**Lecturer:** Here is the problem. An exhaust line after silicon epitaxy holds 25 g of perchlorinated polymer with mean composition SiCl₂. The atomic masses are 28.085 amu for Si and 35.45 amu for Cl. Excess water hydrolyses the deposit, and the gas is collected at 300 K and 100 kPa.

(a) What volume of dry gas does complete hydrolysis release?

(b) What volume is vented, and what is its H₂ mole fraction, if an assumed fraction 0.4 of the Si–Si bonds survives, every Si–Cl bond reacts, and an assumed fraction 0.9 of the HCl dissolves?

Treat the gas as ideal, leave out water vapour, and let H₂ stay undissolved.

**Student:** Two chlorines per silicon give two HCl. So the yield is 2 mol of gas per mol of Si.

**Lecturer:** Check the electrons. Silicon is at +2 in SiCl₂ and at +4 in SiO₂. The two electrons it gives up reduce two H⁺ from water to one H₂. For a general composition, write

$$\mathrm{SiCl}_x\mathrm{H}_y + 2\,\mathrm{H_2O} \to \mathrm{SiO_2} + x\,\mathrm{HCl} + n\,\mathrm{H_2}.$$

Hydrogen balance requires $y+4=x+2n$, so $n=(4+y-x)/2$. The gas yield per Si is

$$g = x+n = \frac{4+x+y}{2}.$$

With $x=2$ and $y=0$, $g=3$: two HCl and one H₂.

**Student:** Why should that be an upper bound? A half-reacted residue full of silanol might release more.

**Lecturer:** Count bonds. Take four single bonds per Si, with Si–Cl, Si–H and Si–Si the only kinds in the polymer. Each kind releases one gas molecule when it reacts:

- Si–Cl + H₂O → Si–OH + HCl
- Si–H + H₂O → Si–OH + H₂
- Si–Si + 2 H₂O → 2 Si–OH + H₂

Condensation, 2 Si–OH → Si–O–Si + H₂O, adds no HCl or H₂, so leftover silanol changes nothing. A Si–Si bond is shared by two atoms, so the bonds per Si number

$$x+y+\frac{4-x-y}{2}=\frac{4+x+y}{2}=g.$$

If $b$ of these bonds per Si survive, the yield is $g-b\le g$. Dissolved HCl lowers the vented amount further.

**Student:** Then put in the numbers for (a).

**Lecturer:** The molar mass per SiCl₂ unit is 98.985 g/mol, so

$n_{\mathrm{Si}}$ = (25 g)/(98.985 g/mol) = 0.253 mol.

The gas amounts to $3n_{\mathrm{Si}}$ = 0.758 mol. With $R$ = 8.314 J/(mol K) and $V=nRT/p$,

$V$ = (0.758 mol)(8.314 J/(mol K))(300 K)/(100 kPa) = **0.0189 m³**.

**Student:** In (b) most of the HCl is gone. Doesn't that make the vented gas less of a hydrogen problem?

**Lecturer:** The volume falls, but the hydrogen fraction rises. Each SiCl₂ unit has two Si–Cl bonds and one Si–Si bond. Per Si, the vented gas contains

- HCl: 2(1 − 0.9) = 0.200 mol/mol
- H₂: 1 − 0.4 = 0.600 mol/mol

The sum is 0.800 mol/mol, so the vented amount is 0.202 mol and

$V_{\mathrm{vent}}$ = (0.202 mol)(8.314 J/(mol K))(300 K)/(100 kPa) = **0.00504 m³**.

The H₂ mole fraction is 0.600 / 0.800 = **0.750**, against 1/3 for complete hydrolysis with no HCl dissolved. Under these assumptions the smaller gas volume is richer in hydrogen.

Dividing the H₂ yield by the total vented yield, the last step of (b), gives the curves plotted here against the dissolved fraction of HCl, for SiCl₂ with every Si–Cl bond reacted and surviving Si–Si fractions of 0, 0.4 and 0.8. Each curve rises to 1 as the last HCl dissolves. Surviving Si–Si bonds lower the H₂ fraction at any given dissolved fraction short of 1, yet at the marked value for (b) the middle curve still reaches 0.750.

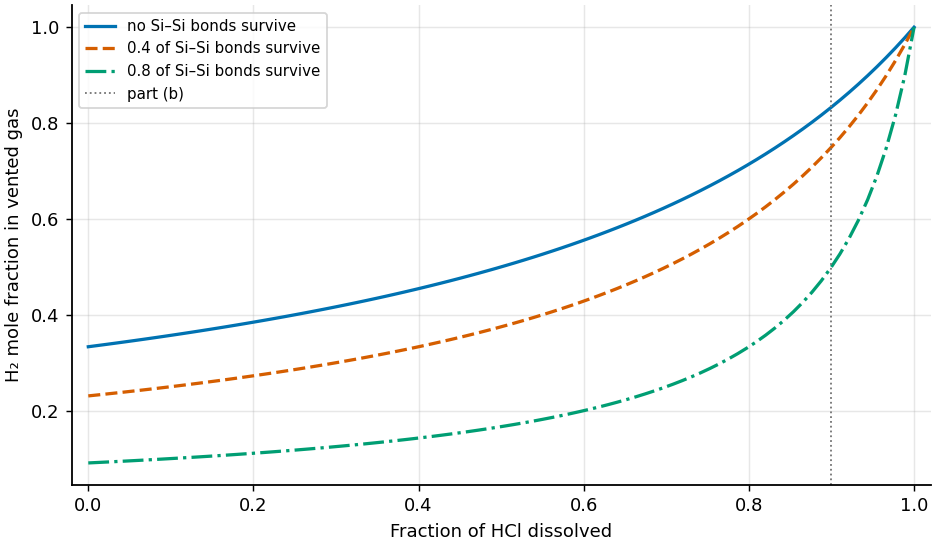

